\section*{Question}

\textbf{Does the temperature exponent of the heat capacity of an amorphous Al$_2$O$_3$ barrier measure the density of two-level systems?}

I am working on a model of an amorphous Al$_2$O$_3$ tunnel barrier whose defects are two-level systems. At time zero the lattice temperature is raised from $T$ to $T+\delta T$ and held there. The heat taken up by the defects until time $t$, divided by $\delta T$ and by the volume of oxide, is the heat capacity $c(T,t)$. The contributions of the lattice and the electrodes have been subtracted.

The values $c_{ji}=c(T_j,t_i)$ in the table, in J\,m$^{-3}$\,K$^{-1}$, were made for the exercise and are rounded as data are. Their errors are independent and Gaussian, with a standard deviation $\sigma_j$ in each row that includes the rounding.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & $t_1=0.01$ s & $t_2=1$ s & $t_3=100$ s & $\sigma_j$ \\
\hline
$T_1=0.05$ K & 0.423 & 0.633 & 0.851 & 0.005 \\
$T_2=0.8$ K & 12.9 & 16.5 & 19.9 & 0.1 \\
\hline
\end{tabular}
\end{center}

I expected $c\propto T$. If I put a power law $c\propto T^{1+a_{\rm app}}$ through the two temperatures, the middle column gives $a_{\rm app}=0.176\pm0.004$, but the first column gives 0.233 and the last 0.137. Does the density of level splittings grow as a power of the energy? Why does $c$ depend on $t$? Which parameters can I extract from these six numbers, and with what errors?

\section*{Answer}

The slope of $c$ against $\ln t$ measures the tunnelling-model density $P(E)$, defined in Section 2; the total density of splittings $n(E)$ stays undetermined. The value of $c$ contains a further, logarithmic factor that depends on temperature and raises the apparent exponent. I derive both factors from the canonical ensemble together with the distribution and relaxation rates of the tunnelling model, invert them, and then carry the errors through. All inferred values are those of your model barrier.

\subsection*{1. Equilibrium: averaging the Schottky function}

Take the defects to be independent of one another, weakly coupled to the lattice, and numerous enough to be described by a continuous density. Each has two levels $\pm E/2$, with a splitting $E$ that does not depend on temperature. With $k$ the Boltzmann constant, the canonical partition function and the mean energy of one defect are
\begin{equation}
Z=2\cosh\frac{E}{2kT},\qquad
U=kT^2\frac{\partial\ln Z}{\partial T}=-\frac{E}{2}\tanh\frac{E}{2kT}.
\end{equation}
Its heat capacity is the Schottky function,
\begin{equation}
\frac{\partial U}{\partial T}=k f(x),\qquad
f(x)=\frac{x^2e^x}{(e^x+1)^2},\qquad x=\frac{E}{kT}.
\end{equation}

Let $n(E)\,dE$ be the number of defects per volume with splitting in $dE$, and take $n(E)=n_0(E/E_0)^a$ with $a>-1$ and a reference energy $E_0$. The heat capacities of independent systems add, and the substitution $E=kTx$ gives
\begin{equation}\label{eq:power}
c_{\rm eq}=k\int_0^\infty n(E)\,f\!\left(\frac{E}{kT}\right)dE
=n_0k^2T\left(\frac{kT}{E_0}\right)^{a}I(a),
\end{equation}
where $I(a)=\int_0^\infty x^af(x)\,dx$. Since $e^x/(e^x+1)^2$ is minus the derivative of $1/(e^x+1)$, we can integrate by parts, expand in powers of $e^{-x}$ and integrate term by term:
\begin{equation}
\begin{split}
I(a)&=(2+a)\int_0^\infty\frac{x^{1+a}}{e^x+1}\,dx
=\Gamma(3+a)\sum_{p=1}^\infty\frac{(-1)^{p+1}}{p^{2+a}}\\
&=\Gamma(3+a)\left(1-2^{-1-a}\right)\zeta(2+a).
\end{split}
\end{equation}
Thus $n\propto E^a$ gives $c_{\rm eq}\propto T^{1+a}$. For a constant density, $I(0)=\zeta(2)=\pi^2/6$ and
\begin{equation}\label{eq:linear}
c_{\rm eq}=\frac{\pi^2}{6}\,n_0k^2T .
\end{equation}

Neither result contains a time. Your first and last columns differ by 61 standard deviations of that difference at $T_1$ and by 49 at $T_2$. The table therefore does not show equilibrium, and $a_{\rm app}$ cannot be identified with the $a$ of equation \eqref{eq:power}.

\subsection*{2. Which defects respond within a time $t$}

In the tunnelling model a defect is a particle in a double well with asymmetry $\Delta$ and tunnelling energy $\Delta_0$. In the basis of the two wells,
\begin{equation}
H=\frac12\begin{pmatrix}\Delta&\Delta_0\\ \Delta_0&-\Delta\end{pmatrix},
\qquad E=\sqrt{\Delta^2+\Delta_0^2}.
\end{equation}
The model takes the defects to be distributed uniformly in $\Delta$ and in $\ln\Delta_0$. To let the data decide on an energy dependence, I include a power of $E$ and write the number per volume as
\begin{equation}
dN=P(E)\,d\Delta\,\frac{d\Delta_0}{\Delta_0},\qquad
P(E)=P_0\left(\frac{E}{E_0}\right)^{a}.
\end{equation}
The tunnelling model proper is $a=0$. My convention is $\Delta\ge0$; if $\Delta$ runs over both signs, the same defects are described by half this $P_0$.

Introduce $r=\Delta_0^2/E^2$, so that $\Delta_0=E\sqrt r$ and $\Delta=E\sqrt{1-r}$. The Jacobian is $E/[2\sqrt{r(1-r)}]$, and
\begin{equation}\label{eq:density}
dN=P(E)\,dE\,\frac{dr}{2r\sqrt{1-r}},\qquad 0<r\le1 .
\end{equation}

Let the defects relax by emitting and absorbing single phonons, whose strain shifts $\Delta$. The coupling operator is then ${\rm diag}(1,-1)$, and its squared matrix element between the two eigenstates of $H$ is $r$. By the golden rule the downward and upward rates are proportional to $r(n_B+1)$ and $rn_B$, with $n_B$ the Bose occupation at energy $E$. The relaxation rate is their sum, and $2n_B+1=\coth(E/2kT)$. I take the remaining factor to be a power of $E$, the same for all defects:
\begin{equation}\label{eq:rate}
\frac1\tau=\frac{r}{\tau_{\min}},\qquad
\frac1{\tau_{\min}}=A\left(\frac{E}{E_0}\right)^{m}\coth\frac{E}{2kT}.
\end{equation}
At given $E$ the symmetric defects, with $r=1$, are the fastest. For three-dimensional phonons of long wavelength the density of modes goes as $E^2$ and the squared strain per quantum as $E$, which gives $m=3$. I leave $m$ free, so the unknowns are $P_0$, $a$, $A$ and $m$.

As a first count, call a defect active if $\tau<t$, which means $r>\tau_{\min}/t$. For $t>\tau_{\min}$ the density of active splittings is
\begin{equation}\label{eq:sharp}
P\int_{\tau_{\min}/t}^1\frac{dr}{2r\sqrt{1-r}}
=P\,{\rm arcosh}\sqrt{\frac{t}{\tau_{\min}}}
\;\simeq\;\frac P2\ln\frac{4t}{\tau_{\min}},
\end{equation}
where the last form holds for $t\gg\tau_{\min}$. This is the origin of the drift: at long times each factor of ten in $t$ adds the same number of defects.

For the inversion we need the response to your temperature step. The occupation of the upper level approaches its new equilibrium value exponentially, so to first order in $\delta T$ a defect has absorbed the heat $kf(x)\,\delta T\,(1-e^{-t/\tau})$. Summing with the density \eqref{eq:density} gives
\begin{equation}\label{eq:full}
\begin{split}
c(T,t)&=\frac k2\int_0^\infty P(E)\,f\!\left(\frac{E}{kT}\right)
G\!\left(\frac{t}{\tau_{\min}}\right)dE,\\
G(s)&=\int_0^1\frac{1-e^{-sr}}{r\sqrt{1-r}}\,dr .
\end{split}
\end{equation}
Split the weight in $G$ as
\begin{equation}
\frac1{r\sqrt{1-r}}=\frac1r+g(r),\qquad
g(r)=\frac{1}{\sqrt{1-r}\,\left(1+\sqrt{1-r}\right)} .
\end{equation}
The substitution $u=\sqrt{1-r}$ shows that $\int_0^1g\,dr=\ln4$. The part with $1/r$ is an exponential integral, which brings in Euler's constant $\gamma$:
\begin{equation}\label{eq:G}
\begin{split}
G(s)&=\ln 4s+\gamma+R(s),\\
R(s)&=\int_s^\infty\frac{e^{-v}}{v}\,dv-\int_0^1e^{-sr}g(r)\,dr .
\end{split}
\end{equation}
Both integrals in $R$ are positive, and the first is less than $1/s$. In the second, $g$ increases while $e^{-sr}$ decreases, so Chebyshev's integral inequality bounds it by the product of their separate integrals, which is less than $(\ln4)/s$. Hence $|R|<(\ln4)/s$. At long times exponential relaxation reproduces the count \eqref{eq:sharp} with $t$ replaced by $e^\gamma t$.

\subsection*{3. The formula to be fitted}

Because $\tau_{\min}$ depends on $E$, the logarithm has to be averaged over the splittings. Write $\langle\dots\rangle_a$ for the average over $x$ with the normalised weight $x^af(x)/I(a)$, and define
\begin{equation}
\lambda(a)=\langle\ln x\rangle_a=\frac{d\ln I}{da},\qquad
\kappa(a)=\left\langle\ln\coth\frac x2\right\rangle_a .
\end{equation}
Insert \eqref{eq:rate} and \eqref{eq:G} into \eqref{eq:full} and drop $R$. The result is a product,
\begin{equation}\label{eq:model}
c(T,t)=S(T)\,L(T,t),\qquad L=\ln\frac{4t}{\tau_*(T)},
\end{equation}
with
\begin{equation}\label{eq:parts}
\begin{split}
S(T)&=\frac12P_0k^2T\left(\frac{kT}{E_0}\right)^{a}I(a),\\
\frac1{\tau_*(T)}&=A\left(\frac{kT}{E_0}\right)^{m}e^{\gamma+m\lambda(a)+\kappa(a)} .
\end{split}
\end{equation}
The dropped term changes $c$ by less than
\begin{equation}\label{eq:bound}
S(T)\,\frac{\langle\tau_{\min}\rangle_a}{t}\,\ln4 ,
\end{equation}
which is finite for $m<4+a$ and will be evaluated with the fitted parameters.

For $a=0$, equation \eqref{eq:model} is the linear law \eqref{eq:linear} with an effective density
\begin{equation}\label{eq:neff}
n_0=\frac{P_0}{2}\ln\frac{4t}{\tau_*(T)} .
\end{equation}
For general $a$, the slope $\partial c/\partial\ln t=S$ goes as $T^{1+a}$, whereas $\tau_*\propto T^{-m}$ gives the heat capacity itself the exponent
\begin{equation}\label{eq:local}
\left(\frac{\partial\ln c}{\partial\ln T}\right)_t=1+a+\frac mL .
\end{equation}
Warming shifts the Schottky weight to larger splittings $E=kTx$, and at fixed $x$ and $r$ the rate \eqref{eq:rate} goes as $T^m$. For $m>0$ even a flat $P(E)$ therefore gives an exponent above one, which falls as $t$ grows.

\subsection*{4. Inverting the table}

Your times are equally spaced in $\ln t$, with step $h=\ln(t_2/t_1)=4.605$. In row $j$ the model is the straight line $c_{ji}=M_j+S_j\,(i-2)h$. Form the three combinations
\begin{equation}
\begin{split}
M_j&=\frac{c_{j1}+c_{j2}+c_{j3}}{3},\qquad
S_j=\frac{c_{j3}-c_{j1}}{2h},\\
Q_j&=c_{j1}-2c_{j2}+c_{j3}.
\end{split}
\end{equation}
The first two are the least-squares values of the height and the slope, and the model predicts zero for the third. The coefficient vectors $(1,1,1)$, $(-1,0,1)$ and $(1,-2,1)$ are orthogonal, and the errors within a row are equal. The three combinations therefore have independent errors, with variances
\begin{equation}\label{eq:var}
{\rm var}\,M_j=\frac{\sigma_j^2}{3},\qquad
{\rm var}\,S_j=\frac{\sigma_j^2}{2h^2},\qquad
{\rm var}\,Q_j=6\sigma_j^2 .
\end{equation}
The logarithm at the middle time is $L_j=M_j/S_j$. With $M_j$, $S_j$ and $Q_j$ in J\,m$^{-3}$\,K$^{-1}$, the data give

\begin{center}
\begin{tabular}{lcccc}
\hline
 & $M_j$ & $S_j$ & $Q_j$ & $L_j$ \\
\hline
$T_1$ & 0.6357 & 0.04647 & 0.008 & 13.68 \\
$T_2$ & 16.43 & 0.7600 & -0.2 & 21.62 \\
\hline
\end{tabular}
\end{center}

The weighted sum of squared residuals is $\chi^2=\sum_jQ_j^2/(6\sigma_j^2)=1.09$ for two degrees of freedom, so the data agree with a logarithmic dependence on time.

Put $\ell=\ln(T_2/T_1)=2.773$ and $T_0=\sqrt{T_1T_2}=0.20$ K. The reference energy is ours to choose, and I take
\begin{equation}
E_0=kT_0\,e^{\lambda(0)}=2.85\,kT_0=0.0491\ {\rm meV}.
\end{equation}
This is the geometric mean of the splittings, weighted with the Schottky function at $T_0$. Comparing the two rows by means of \eqref{eq:parts} gives the exponents,
\begin{equation}\label{eq:exponents}
a=\frac1\ell\ln\frac{S_2}{S_1}-1,\qquad m=\frac{L_2-L_1}{\ell}.
\end{equation}
At $T_0$ the slope is $S_0=\sqrt{S_1S_2}$ and the logarithm at time $t_2$ is $L_0=(L_1+L_2)/2$. They fix the two prefactors:
\begin{equation}\label{eq:prefactors}
\begin{split}
P_0&=\frac{2S_0\,e^{a\lambda(0)}}{k^2T_0\,I(a)},\\
\ln(4At_2)&=L_0-\gamma-m\,[\lambda(a)-\lambda(0)]-\kappa(a).
\end{split}
\end{equation}
Equation \eqref{eq:exponents} yields $a=0.0079$ and $m=2.865$. At this $a$ the integrals are $I=1.659$, $\lambda=1.048$ and $\kappa=0.198$, the last two by numerical quadrature. Then $P_0=0.960$ eV$^{-1}$\,nm$^{-3}$ and $1/A=189$ ns, and the effective relaxation time is $\tau_*(T_0)=4t_2e^{-L_0}=86$ ns.

With these parameters the bound \eqref{eq:bound}, measured in units of $\sigma_j$, is largest at $(T_1,t_1)$, where it equals $0.032\,\sigma_1$. Dropping $R$ thus changes every entry by less than a tenth of its error.

\subsection*{5. How the errors carry through}

I work to first order in the errors. The four independent ones are $\delta M_j$ and $e_j=\delta S_j/S_j$. By \eqref{eq:var} the standard deviation of $e_j$ is
\begin{equation}
\epsilon_j=\frac{\sigma_j}{\sqrt2\,hS_j}
=\frac{L_j}{\sqrt2\,h}\,\frac{\sigma_j}{M_j},
\end{equation}
which is 1.7\,\% at $T_1$ and 2.0\,\% at $T_2$. The relative error of the data is multiplied by $L_j/(\sqrt2\,h)$, because the slope is a difference of entries that share a large common part. For the logarithm,
\begin{equation}\label{eq:dL}
\delta L_j=\frac{\delta M_j}{S_j}-L_je_j,\qquad
{\rm var}\,L_j=\frac{\sigma_j^2}{3S_j^2}+L_j^2\epsilon_j^2 .
\end{equation}
Its standard deviations are 0.23 and 0.44. The second factor $L_j$ arises because finding $\tau_*$ amounts to extrapolating the line to $c=0$, over a distance $L_j$ in $\ln t$.

From \eqref{eq:exponents}, $\delta a=(e_2-e_1)/\ell$ and $\delta m=(\delta L_2-\delta L_1)/\ell$. Both contain the slope errors, so they are correlated:
\begin{equation}
\begin{split}
\sigma_a^2&=\frac{\epsilon_1^2+\epsilon_2^2}{\ell^2},\qquad
\sigma_m^2=\frac{{\rm var}\,L_1+{\rm var}\,L_2}{\ell^2},\\
{\rm cov}(a,m)&=-\frac{L_1\epsilon_1^2+L_2\epsilon_2^2}{\ell^2}.
\end{split}
\end{equation}
For the prefactors, define $w=[\lambda(a)-\lambda(0)]/\ell$ and $\nu=m\lambda'(a)+\kappa'(a)$. The derivative of an average with respect to $a$ is its covariance with $\ln x$, which gives $\nu=0.78$. Differentiating \eqref{eq:prefactors},
\begin{equation}
\begin{split}
\delta\ln P_0&=\left(\tfrac12+w\right)e_1+\left(\tfrac12-w\right)e_2,\\
\delta\ln A&=\left(\tfrac12+w\right)\delta L_1+\left(\tfrac12-w\right)\delta L_2
-\frac{\nu}{\ell}\,(e_2-e_1).
\end{split}
\end{equation}
The choice of $E_0$ makes $w$ vanish at $a=0$, so that there the error of $a$ does not enter $P_0$; at the fitted $a$, $w=0.0009$. Substituting \eqref{eq:dL} and adding the four independent contributions in quadrature completes the result:
\begin{equation}
\begin{aligned}
a&=0.008\pm0.009,\\
m&=2.86\pm0.18,\\
P_0&=(0.960\pm0.013)\ {\rm eV^{-1}\,nm^{-3}},\\
1/A&=189\ {\rm ns}\quad\mbox{within a factor }1.29.
\end{aligned}
\end{equation}
All errors are one standard deviation. The density $P_0$ is known to 1.3\,\%, while $\ln A$ has an error of 0.25, more than ten times that of $\ln P_0$.

The correlation coefficient of the exponents is $\rho={\rm cov}(a,m)/(\sigma_a\sigma_m)=-0.96$, so a hypothesis about both must be tested jointly. For a flat distribution and three-dimensional phonons, put $z_a=a/\sigma_a$ and $z_m=(m-3)/\sigma_m$. Then
\begin{equation}
\chi^2_{\rm joint}=\frac{z_a^2-2\rho z_az_m+z_m^2}{1-\rho^2}=0.75
\end{equation}
for two degrees of freedom, and the pair $a=0$, $m=3$ is compatible with the data. If $m=3$ is adopted as a premise, the estimate of $a$ moves by $\rho\,(\sigma_a/\sigma_m)(3-m)$ and its error shrinks by the factor $\sqrt{1-\rho^2}$, giving $a=0.001\pm0.003$.

Two systematic errors follow from the same formulas. A wrong barrier thickness multiplies all entries by a common factor. It multiplies $P_0$ by that factor and cancels from $a$, $m$ and $A$.

A background $b_j$ that is independent of time, left over from the subtraction, cancels from $S_j$ and hence from $a$ and $P_0$. It shifts $L_j$ by $b_j/S_j$, and therefore $m$ by $(b_2/S_2-b_1/S_1)/\ell$. For an assumed residue $b_j=\beta T_j^3$ with $\beta=1$ J\,m$^{-3}$\,K$^{-4}$, the shift of $m$ is 0.24, larger than its statistical error. The sharper value of $a$ obtained by imposing $m=3$ inherits this sensitivity, while the value from the slopes is free of it.

\subsection*{6. What this means for your exponent}

Between the two temperatures, equation \eqref{eq:model} gives the finite-difference form of \eqref{eq:local},
\begin{equation}
a_{\rm app}(t)=a+\frac1\ell\ln\frac{L_2+\ln(t/t_2)}{L_1+\ln(t/t_2)} .
\end{equation}
At your three times the fitted model gives 0.235, 0.173 and 0.138. At $t_2$ the second term contributes 0.165, against 0.008 from $a$. The excess over a linear law is thus accounted for by the temperature dependence of $\tau_*$, and the data give no evidence that $P(E)$ rises with energy.

The apparent exponent falls ever more slowly with $\ln t$ and stays far above the fitted $a=0.008$, the horizontal line in the figure, even well beyond your longest time. The curves show $a_{\rm app}(t)$ between $T_1=0.05$ K and $T_2=0.8$ K for the fitted model and for a flat distribution with $a=0$ and $m=3$, both with $\tau_*(T_0)=86$ ns. They nearly coincide, and both pass close to the three points obtained from the columns of your table.

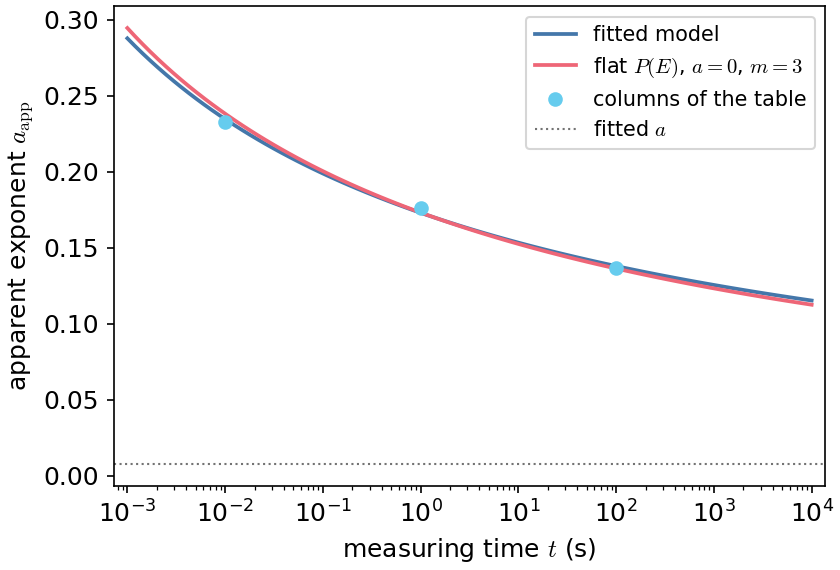

Reading the entry at $(T_1,t_2)$ with the equilibrium formula \eqref{eq:linear} would give $n_0=6.47$ eV$^{-1}$\,nm$^{-3}$, which is 6.7 times $P_0$. By \eqref{eq:neff}, that number counts the defects that respond within the measuring time at that temperature.

The fit also predicts a value that you have not used: $c(T_0,t_2)=S_0L_0$, with the error
\begin{equation}
\delta\ln c(T_0,t_2)=\sum_{j=1}^{2}\left[\left(1-\frac{L_j}{L_0}\right)\frac{e_j}{2}
+\frac{\delta M_j}{2S_jL_0}\right].
\end{equation}
Numerically it is $(3.317\pm0.013)$ J\,m$^{-3}$\,K$^{-1}$. A pure power law through the two row means gives $\sqrt{M_1M_2}=3.232$ J\,m$^{-3}$\,K$^{-1}$ instead. The ratio of the two is $L_0/\sqrt{L_1L_2}$, an arithmetic over a geometric mean, so a reading at $T_0$ would test the curvature that the logarithm produces.

Finally, the table leaves the equilibrium heat capacity undetermined. Cut the distribution off at a smallest tunnelling energy $\Delta_c$. The integral in \eqref{eq:sharp}, taken from $r=\Delta_c^2/E^2$, gives the equilibrium density $n(E)=P(E)\,{\rm arcosh}(E/\Delta_c)$ for $E>\Delta_c$. As $\Delta_c\to0$ this grows without bound, whereas the part removed from $G$ at fixed $t$ tends to zero, because the integrand of $G$ is finite at $r=0$. All sufficiently small cutoffs therefore fit your six values equally well, and the data set no upper limit on $c_{\rm eq}$.